# Inferring the tail of an orbital from its moments

## Problem

Lengths are in units of the Bohr radius $a_0$, and a moment of order $k$ is in units of $a_0^k$. For a normalised orbital $\psi$ write $\langle f\rangle=\int f\,|\psi|^2\,d^3r$. The centroid is $\mathbf R=\langle\mathbf r\rangle$, and the second and fourth central moments are

$$\mu_2=\langle|\mathbf r-\mathbf R|^2\rangle,\qquad \mu_4=\langle|\mathbf r-\mathbf R|^4\rangle .$$

Two orbitals, A and B, are each assumed to have the form

$$\psi(\mathbf r)=\sqrt{1-w}\;\varphi(\mathbf r-z_0\mathbf e_z)+i\sqrt{w}\;\varphi\big(\mathbf r-(z_0+L)\mathbf e_z\big),$$

with $0<w<1/2$ and $L>0$. The parent function $\varphi$ is a real, normalised hydrogenic orbital, either $1s$ or $2p_z$, whose charge parameter $Z>0$ need not be an integer. The first term is the main part, centred at $z_0$. The second is the tail, of weight $w$, at a distance $L$ from the main centre. The relative phase $i$ is a premise of the model. The type of parent and the parameters $Z$, $w$, $L$, $z_0$ are unknown and are to be found separately for each orbital.

The table lists moments about the coordinate origin. The values were made for this exercise and are rounded as the output of a calculation would be. Each is uncertain by half a unit of its last digit: $\varepsilon_1$ = 0.0005 for the first three and $\varepsilon_2$ = 0.005 for the last two.

| Datum | Orbital A | Orbital B |
|---|---|---|
| $R=\langle z\rangle$ | 0.863 | -0.533 |
| $m_2=\langle r^2\rangle$ | 2.281 | 3.107 |
| $m_{zz}=\langle z^2\rangle$ | 1.589 | 2.181 |
| $m_3=\langle r^2z\rangle$ | 8.35 | -2.34 |
| $m_4=\langle r^4\rangle$ | 75.79 | 19.95 |

1. Express $\mu_4$ through moments about the origin. Prove that $\mu_4\ge\mu_2^2$, and bound the weight lying beyond a distance $d$ from the centroid. Reduce the data to central moments.
2. Derive the central moments of the model.
3. Invert these relations, and find a condition that tests the choice of parent.
4. Carry the rounding errors through the inversion. Identify the parents and state the parameters with error limits.
5. Find what each tail adds to $\mu_2$ and $\mu_4$. Compare the weight beyond $d$ = 8 with its bounds.
6. Show how a power $p>1$ in a sum of moments shifts the penalty between the two orbitals.

## Solution

### 1. Central moments and two inequalities

Put $\mathbf u=\mathbf r-\mathbf R$. Squaring $|\mathbf u|^2=r^2-2\,\mathbf R\cdot\mathbf r+R^2$ gives

$$|\mathbf u|^4=r^4-4r^2\,\mathbf R\cdot\mathbf r+4(\mathbf R\cdot\mathbf r)^2+2R^2r^2-4R^2\,\mathbf R\cdot\mathbf r+R^4 .$$

Since $\langle\mathbf R\cdot\mathbf r\rangle=R^2$, the last two terms average to $-3R^4$. For any orbital with finite $\langle r^4\rangle$, therefore,

$$\mu_4=\langle r^4\rangle-4\,\mathbf R\cdot\langle r^2\mathbf r\rangle+4\,\mathbf R\cdot\langle\mathbf r\mathbf r\rangle\cdot\mathbf R+2R^2\langle r^2\rangle-3R^4, \tag{1}$$

where $\langle\mathbf r\mathbf r\rangle$ is the matrix with elements $\langle r_ir_j\rangle$.

The first inequality follows because the mean of a square cannot be negative:

$$\mu_4-\mu_2^2=\big\langle(|\mathbf u|^2-\mu_2)^2\big\rangle\ge0 .$$

For the second, let $W(d)$ be the integral of $|\psi|^2$ over the region $|\mathbf u|\ge d$. In this region $|\mathbf u|^k\ge d^k$, and the rest of space makes a non-negative contribution to $\mu_k$. Hence $\mu_k\ge d^kW(d)$, which is Markov's inequality:

$$W(d)\le\frac{\mu_2}{d^2},\qquad W(d)\le\frac{\mu_4}{d^4}. \tag{2}$$

The fourth-moment bound is the smaller of the two when $d^2>\mu_4/\mu_2$.

The model density is symmetric about the $z$ axis, so $\mathbf R=R\,\mathbf e_z$. Define also the transverse spread $t=\langle x^2+y^2\rangle$ and the third central moment $T=\langle|\mathbf u|^2u_z\rangle$. Expanding $(r^2-2Rz+R^2)(z-R)$ for $T$, and using (1) for $\mu_4$, one obtains

$$\begin{aligned}t&=m_2-m_{zz},\\ \mu_2&=m_2-R^2,\\ T&=m_3-Rm_2-2Rm_{zz}+2R^3,\\ \mu_4&=m_4-4Rm_3+4R^2m_{zz}+2R^2m_2-3R^4 .\end{aligned} \tag{3}$$

| Quantity | Orbital A | Orbital B |
|---|---|---|
| $t$ | 0.692 | 0.926 |
| $\mu_2$ | 1.536 | 2.823 |
| $T$ | 4.924 | 1.338 |
| $\mu_4$ | 53.43 | 18.96 |
| $\mu_4/\mu_2^2$ | 22.6 | 2.38 |

Both sets of data satisfy $\mu_4\ge\mu_2^2$. The two moments rank the orbitals in opposite order: A has the smaller $\mu_2$ and the larger $\mu_4$.

### 2. Moments of the model

**The parent.** Let $\boldsymbol\rho$ be the position relative to the centre of the parent and $\chi$ the cosine of its polar angle. The normalised radial distributions are

$$P_{1s}(\rho)=4Z^3\rho^2e^{-2Z\rho},\qquad P_{2p}(\rho)=\frac{Z^5}{24}\rho^4e^{-Z\rho}.$$

The distribution of $\chi$ on $[-1,1]$ is $\tfrac n2\chi^{n-1}$, with $n=1$ for $1s$ and $n=3$ for $2p_z$. This gives $\langle\chi^2\rangle=1/3$ and $3/5$ respectively. From $\int_0^\infty\rho^ke^{-\lambda\rho}d\rho=k!/\lambda^{k+1}$,

$$\langle\rho^k\rangle_{1s}=\frac{(k+2)!}{2\,(2Z)^k},\qquad \langle\rho^k\rangle_{2p}=\frac{(k+4)!}{24\,Z^k}.$$

Write $a=\langle\rho^2\rangle$, $b=\langle\rho_z^2\rangle=a\langle\chi^2\rangle$ and $c=\langle\rho^4\rangle$. A displacement along $z$ leaves $x$ and $y$ unchanged, so the transverse spread of the whole orbital is that of its parent, $t=a-b$. Four pure numbers then characterise the parent:

$$t=\frac{\kappa}{Z^2},\qquad a=\alpha t,\qquad 2a+4b=\beta t,\qquad c=\gamma t^2 .$$

| Parent | $a$ | $b$ | $\kappa$ | $\alpha$ | $\beta$ | $\gamma$ |
|---|---|---|---|---|---|---|
| $1s$ | $3/Z^2$ | $1/Z^2$ | $2$ | $3/2$ | $5$ | $45/8$ |
| $2p_z$ | $30/Z^2$ | $18/Z^2$ | $12$ | $5/2$ | $11$ | $35/3$ |

**The two centres.** The main part of $\psi$ is real and the tail is imaginary, so $|\psi|^2$ contains no cross term. It is the sum of two parent densities with weights $1-w$ and $w$, and it is normalised for every $L$. Each parent density is even under inversion through its centre, so

$$R=z_0+wL .$$

Relative to the centroid, $\mathbf u=\boldsymbol\rho+s\,\mathbf e_z$. The offset $s$ is independent of $\boldsymbol\rho$ and equals $-wL$ with probability $1-w$ and $(1-w)L$ with probability $w$. With $q=w(1-w)$ its moments are

$$\langle s\rangle=0,\quad\langle s^2\rangle=qL^2,\quad\langle s^3\rangle=q(1-2w)L^3,\quad\langle s^4\rangle=q(1-3q)L^4 .$$

Now insert $|\mathbf u|^2=\rho^2+2s\rho_z+s^2$ into the definitions. Terms odd in $\rho_z$ and terms linear in $s$ average to zero, which leaves

$$\mu_2=a+\langle s^2\rangle,\qquad T=\langle s^3\rangle,\qquad \mu_4=c+(2a+4b)\langle s^2\rangle+\langle s^4\rangle .$$

With the abbreviations $D=qL^2$ and $K=qL^4$ these become

$$\mu_2=\alpha t+D,\qquad T=q(1-2w)L^3,\qquad \mu_4=\gamma t^2+\beta tD+K-3D^2. \tag{4}$$

No expansion in $w$ or $1/L$ has been made, so (4) holds over the whole parameter range of the model.

### 3. Inversion

For a chosen parent, the equations can be solved one after another. The transverse spread gives $Z$, the second moment gives $D$, and the fourth moment gives $K$:

$$Z=\sqrt{\kappa/t},\qquad D=\mu_2-\alpha t,\qquad K=\mu_4-\gamma t^2-\beta tD+3D^2. \tag{5}$$

Since $D$ and $K$ contain different powers of $L$, they separate distance from weight:

$$L=\sqrt{K/D},\qquad q=\frac{D^2}{K},\qquad w=\frac{1-\sqrt{1-4q}}{2},\qquad z_0=R-wL. \tag{6}$$

The other root for $w$ exceeds $1/2$ and is excluded. A solution with $0<w<1/2$ exists if $D>0$ and $K>4D^2$, and it is then unique for that parent.

Five data determine four parameters, so one condition remains. The third moment has not been used in (5) or (6). From $(1-2w)^2=1-4q$ it follows that $q^2(1-2w)^2L^6=D(K-4D^2)$. Error-free data of the model must therefore satisfy

$$\Delta\equiv T-T_*=0,\qquad T_*=\sqrt{D(K-4D^2)}. \tag{7}$$

Trying both parents on both orbitals gives the following values.

| Hypothesis | $D$ | $K$ | $T_*$ | $\Delta$ |
|---|---|---|---|---|
| A is $1s$ | 0.4982 | 49.76 | 4.929 | -0.0049 |
| A is $2p_z$ | -0.1938 | no solution | no solution | no solution |
| B is $1s$ | 1.4339 | 13.67 | 2.794 | -1.4559 |
| B is $2p_z$ | 0.5079 | 4.56 | 1.338 | -0.0003 |

For B both parents pass the existence conditions. The $1s$ hypothesis reproduces $R$, $t$, $\mu_2$ and $\mu_4$ of B with $Z$ = 1.47, $w$ = 0.184 and $L$ = 3.09. These four moments thus leave the parent of B undecided, and the decision rests on comparing $\Delta$ with its error.

### 4. Propagation of the errors

Errors are treated to first order. For a quantity $X$ computed from the five data $x_j$, whose errors are bounded by $\epsilon_j$ (equal to $\varepsilon_1$ or $\varepsilon_2$), the largest first-order change is

$$\delta X=\sum_{j=1}^{5}\left|\frac{\partial X}{\partial x_j}\right|\epsilon_j. \tag{8}$$

It is reached when every error has its extreme size and the sign of its derivative. The intermediate quantities share the same data, so their differentials must be combined before absolute values are taken.

Differentiating (3) gives

$$\begin{aligned}dt&=dm_2-dm_{zz},\\ dT&=(6R^2-m_2-2m_{zz})\,dR-R\,dm_2-2R\,dm_{zz}+dm_3,\\ d\mu_4&=-4(T+R^3)\,dR+2R^2dm_2+4R^2dm_{zz}-4R\,dm_3+dm_4 .\end{aligned}$$

In the last line the coefficient $-4m_3+8Rm_{zz}+4Rm_2-12R^3$ of $dR$ has been rewritten with the expression for $T$. From (5),

$$\begin{aligned}dZ&=-\frac{Z}{2t}\,dt,\\ dD&=-2R\,dR+(1-\alpha)\,dm_2+\alpha\,dm_{zz},\\ dK&=d\mu_4-(2\gamma t+\beta D)\,dt+(6D-\beta t)\,dD .\end{aligned}$$

Because $\alpha>1$ for both parents, two of the limits take the short forms

$$\delta Z=\frac{Z\varepsilon_1}{t},\qquad \delta D=(2|R|+2\alpha-1)\,\varepsilon_1 .$$

Finally, (6) and (7), together with $dq=(1-2w)\,dw$, give

$$\frac{dL}{L}=\frac12\left(\frac{dK}{K}-\frac{dD}{D}\right),\qquad dw=\frac{q}{1-2w}\left(2\frac{dD}{D}-\frac{dK}{K}\right), \tag{9}$$

$$dz_0=dR-L\,dw-w\,dL,\qquad d\Delta=dT-\frac{(K-12D^2)\,dD+D\,dK}{2T_*}.$$

**Choice of parent.** For A as $2p_z$, the limit $\delta D$ = 0.0029 cannot bring the negative $D$ up to zero, so this hypothesis is rejected. For A as $1s$, $|\Delta|$ = 0.0049 lies within $\delta\Delta$ = 0.016. For B as $1s$, $|\Delta|$ = 1.46 exceeds $\delta\Delta$ = 0.0087, so this hypothesis is rejected. For B as $2p_z$, $|\Delta|$ = 3.5 × 10⁻⁴ lies within $\delta\Delta$ = 0.0093.

**Result.** One parent survives for each orbital, and the model parameters are:

| Parameter | Orbital A | Orbital B |
|---|---|---|
| Parent | $1s$ | $2p_z$ |
| $Z$ | 1.7001 ± 0.0012 | 3.5999 ± 0.0019 |
| $w$ in per cent | 0.5014 ± 0.0038 | 6.021 ± 0.076 |
| $L$ | 9.994 ± 0.019 | 2.996 ± 0.011 |
| $z_0$ | 0.8129 ± 0.0008 | -0.7134 ± 0.0013 |

**Origin of the errors.** For A the relative limit of $D$ is 0.37 per cent and that of $K$ is 0.087 per cent. By (9), the relative error of $D$ also enters $w$ with twice the factor of that of $K$. The three data $R$, $m_2$ and $m_{zz}$ together supply 94 per cent of $\delta w$, while $m_4$ supplies 1.3 per cent. With the inversion (5) and (6), the error of $w$ for A is thus set mainly by the rounding of $R$, $m_2$ and $m_{zz}$.

**Check of the linearisation.** For A the derivatives of $w$ with respect to $(R,m_2,m_{zz},m_3,m_4)$ have the signs $(-,-,+,+,-)$. Shifting each datum by its full limit in that direction and repeating (3), (5) and (6) raises $w$ by 3.78 × 10⁻⁵. The first-order value from (8) is 3.78 × 10⁻⁵, and the two agree to within one per cent.

### 5. What the tails add, and how much weight lies far out

Subtracting the parent's moments from (4) gives

$$\mu_2-a=wL^2(1-w),\qquad \mu_4-c=wL^4(1-w)\left(1-3q+\frac{\beta t}{L^2}\right). \tag{10}$$

For $w\ll1$ and $L^2\gg\beta t$, a tail thus adds about $wL^2$ to the second moment and about $wL^4$ to the fourth.

| Quantity | Orbital A | Orbital B |
|---|---|---|
| $\beta t/L^2$ | 0.0346 | 1.13 |
| $\mu_2-a$ | 0.498 | 0.508 |
| $wL^2$ | 0.501 | 0.540 |
| $\mu_4-c$ | 50.7 | 8.96 |
| $wL^4$ | 50.0 | 4.85 |

For A both simple estimates hold to within two per cent. For B the ratio $\beta t/L^2$ exceeds one, and the full bracket in (10) is needed. The two tails add the same amount to $\mu_2$ to within three per cent, but the tail of A adds 5.7 times as much to $\mu_4$.

To see what each moment controls, hold the parent and $D$ fixed and move the tail outwards, lowering its weight so that $q=D/L^2$. Then $\mu_2$ stays constant, whereas

$$\mu_4=\gamma t^2+\beta tD-3D^2+DL^2$$

grows without bound. An upper limit on $\mu_2$ places no limit on $L$ along this family, and an upper limit on $\mu_4$ does.

To compute $W(d)$ in the model, consider a parent whose centre is at a distance $\sigma$ from the centroid. Its angular distribution is even in $\chi$, so the side on which it lies is immaterial. A point is outside the sphere of radius $d$ when $\rho^2+2\sigma\rho\chi+\sigma^2\ge d^2$, that is, when $\chi\ge(d^2-\sigma^2-\rho^2)/(2\sigma\rho)$. Let $\chi_0$ be this threshold, replaced by $1$ when it is above $1$ and by $-1$ when it is below $-1$. Integration over $\chi$ gives the outside weight of one parent,

$$V(\sigma)=\int_0^\infty P(\rho)\,\frac{1-\chi_0^{\,n}}{2}\,d\rho ,$$

and adding the two centres gives

$$W(d)=(1-w)\,V(wL)+w\,V\big((1-w)L\big).$$

Numerical integration with the inferred parameters at $d$ = 8 yields:

| Quantity | Orbital A | Orbital B |
|---|---|---|
| Bound $\mu_2/d^2$ | 0.0240 | 0.0441 |
| Bound $\mu_4/d^4$ | 0.0130 | 0.00463 |
| Model weight $W(d)$ | 0.0050 | 5.8 × 10⁻⁷ |

Both weights obey (2), and for both orbitals the fourth-moment bound is the tighter one. The second-moment bound is lower for A, although A has the greater weight beyond $d$. The fourth-moment bound for B, which needs no choice of parent, already lies below the model weight of A.

The comparison of $W(d)$ with the bounds (2) is extended in the figure to a range of distances $d$, with the inferred parameters of both orbitals held fixed. The weight of B starts higher but falls steeply, whereas that of A levels off near its tail weight $w$ = 0.0050, because the tail at $L$ = 9.99 still lies outside the sphere. At large $d$ only the fourth-moment bounds rank the orbitals in the same order as the model weights; for A this bound becomes the tighter one beyond $d=\sqrt{\mu_4/\mu_2}$ = 5.9.

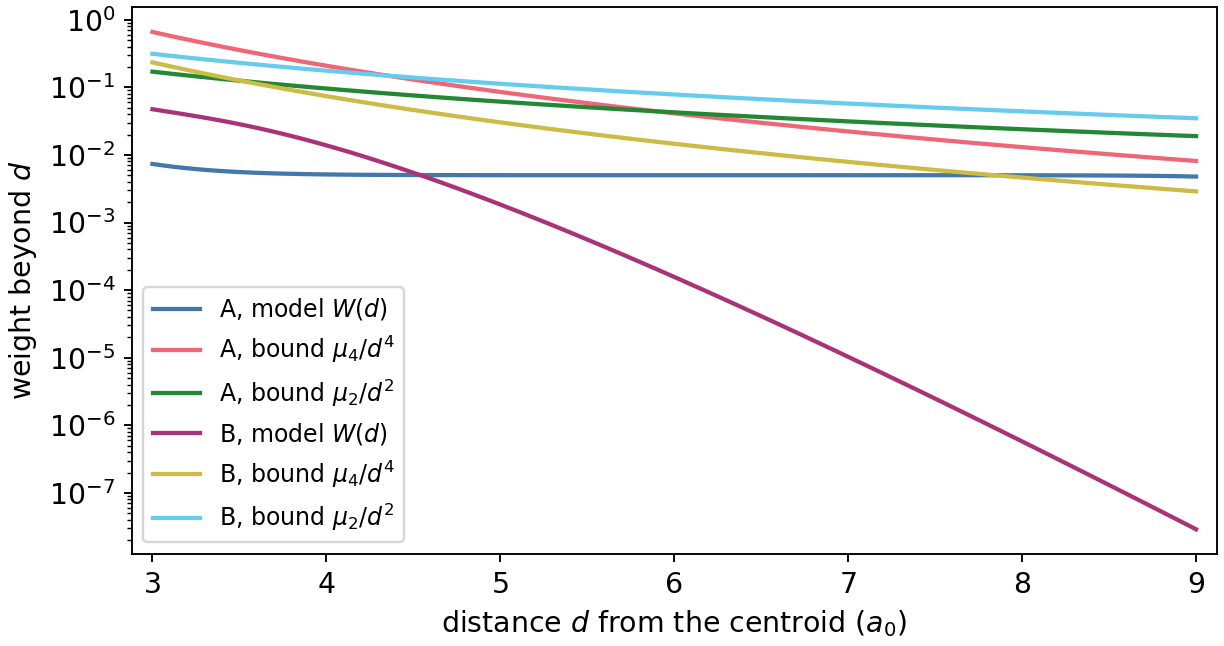

### 6. Powers of the moments

Assign to the pair of orbitals the penalty

$$\Omega_{k,p}=\big(\mu_k^{A}\big)^p+\big(\mu_k^{B}\big)^p,\qquad k=2\text{ or }4,\quad p\ge1 .$$

The share of A in this sum and its derivative with respect to the power are

$$f=\frac{1}{1+(\mu_k^B/\mu_k^A)^p},\qquad \frac{\partial f}{\partial p}=f(1-f)\ln\frac{\mu_k^A}{\mu_k^B}.$$

Raising $p$ therefore increases the share of whichever orbital has the larger moment. If $\mu_{\max}$ is that moment, then $\mu_{\max}\le\Omega_{k,p}^{1/p}\le2^{1/p}\mu_{\max}$, so $\Omega_{k,p}^{1/p}$ tends to $\mu_{\max}$ as $p\to\infty$.

| $p$ | Share of A for $k=2$, per cent | Share of A for $k=4$, per cent |
|---|---|---|
| 1 | 35.2 | 73.8 |
| 2 | 22.8 | 88.8 |
| 3 | 13.9 | 95.7 |

Suppose that a small change of the orbitals lowers $\mu_4^A$ by $\eta_A>0$ and raises $\mu_4^B$ by $\eta_B>0$. To first order,

$$d\Omega_{4,p}=p\left[\big(\mu_4^B\big)^{p-1}\eta_B-\big(\mu_4^A\big)^{p-1}\eta_A\right],$$

which is negative when $\eta_B/\eta_A<(\mu_4^A/\mu_4^B)^{p-1}$. For $p=1$ the threshold is one, so the two orbitals count equally. For $p=2$ it is 2.82, and for $p=3$ it is 7.94: the penalty falls even if B loses that many times as much as A gains, up to the threshold.

A power above one thus penalises the orbital that is least local by the chosen moment. With $k=2$ this is B, whose parent is the broader one. With $k=4$ it is A, which carries the distant tail.